# Gated reactions: rate constant and open fraction at contact

Some solutes react at a surface only while in an open form, and switch at random between this form and an inert, closed one. Reaction removes open solutes, so the open share of the solutes near the surface falls below its bulk value $f$. A spectroscopic probe of the contact layer could measure this share; kinetics gives the rate constant $k$. The example below, calculated for steady diffusion to a uniformly reactive sphere, shows how one follows from the other.

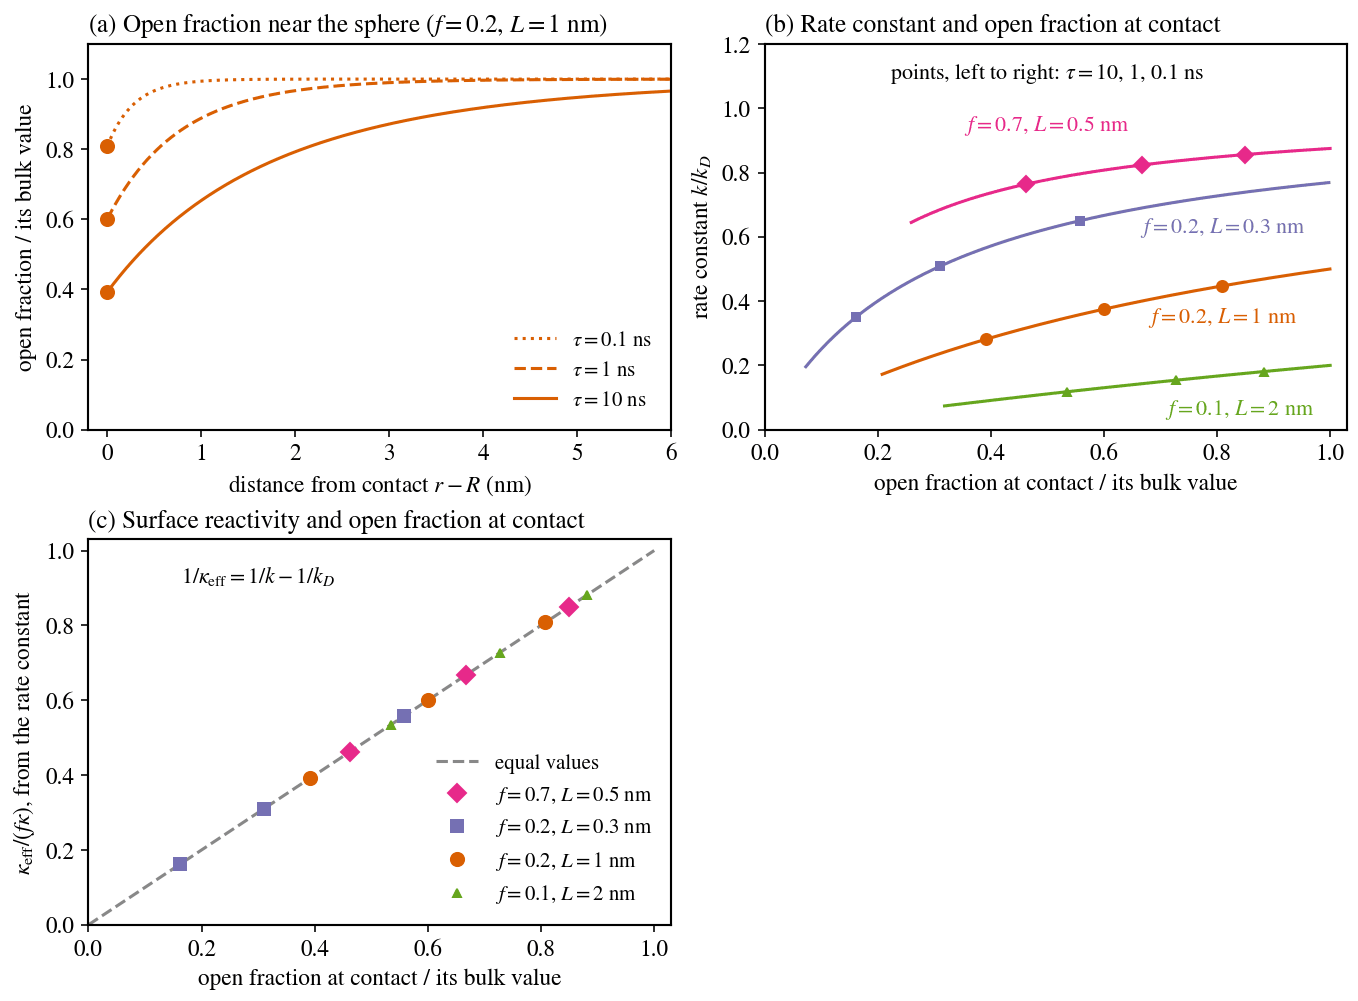

The sphere has contact radius $R=5$ nm, and both forms diffuse at $D=1$ nm²/ns without forces. The gate forgets its state over the time $\tau$. An open solute at contact reacts with intrinsic rate constant $\kappa$, expressed as the length $L=Rk_D/\kappa$, where $k_D=4\pi RD$ is the diffusion limit. The values of $f$, $\tau$ and $L$ are chosen for illustration.

The rate constant alone does not reveal the open fraction. In panel (b), the leftmost blue square and the middle orange circle have nearly the same rate constant, yet their relative open fractions are about 0.16 and 0.60. Two other factors enter $k$: the averaged reactivity $f\kappa$, and the total concentration of solute left at the surface, which is $1-k/k_D$ of its bulk value.

Dividing $k$ by this remaining concentration gives the effective surface reactivity,

$$\kappa_{\rm eff}=\frac{k}{1-k/k_D},$$

which is the relation printed in panel (c) in another form. Since only open solutes react, $\kappa_{\rm eff}/\kappa$ is the open fraction at contact, and $\kappa_{\rm eff}/(f\kappa)$ is that fraction relative to the bulk.

For the orange series $f\kappa=k_D$, which makes the conversion short. The leftmost orange circle in panel (b) lies at $k/k_D\approx0.28$, so

$$\frac{\kappa_{\rm eff}}{f\kappa}\approx\frac{0.28}{1-0.28}\approx0.39.$$

The solid curve in panel (a) starts at this height. The same conversion, with each series' own $f\kappa$, places all twelve points on the diagonal of panel (c), including the square and circle that nearly shared a rate constant in (b). Within the model this agreement is an identity; it does not depend on the speed of the gate.

In an experiment, $\kappa$ could come from a similar solute that is always open, and $f$ from bulk spectroscopy. The local probe must then resolve the contact layer. Panel (a) shows how demanding this is: for the fastest gate drawn, the deficit of open solutes has almost vanished 1 nm from contact, while for the slowest it extends over several nanometres. A signal averaged over a thicker layer would give too high an open fraction, whereas the kinetic route gives the value at contact itself.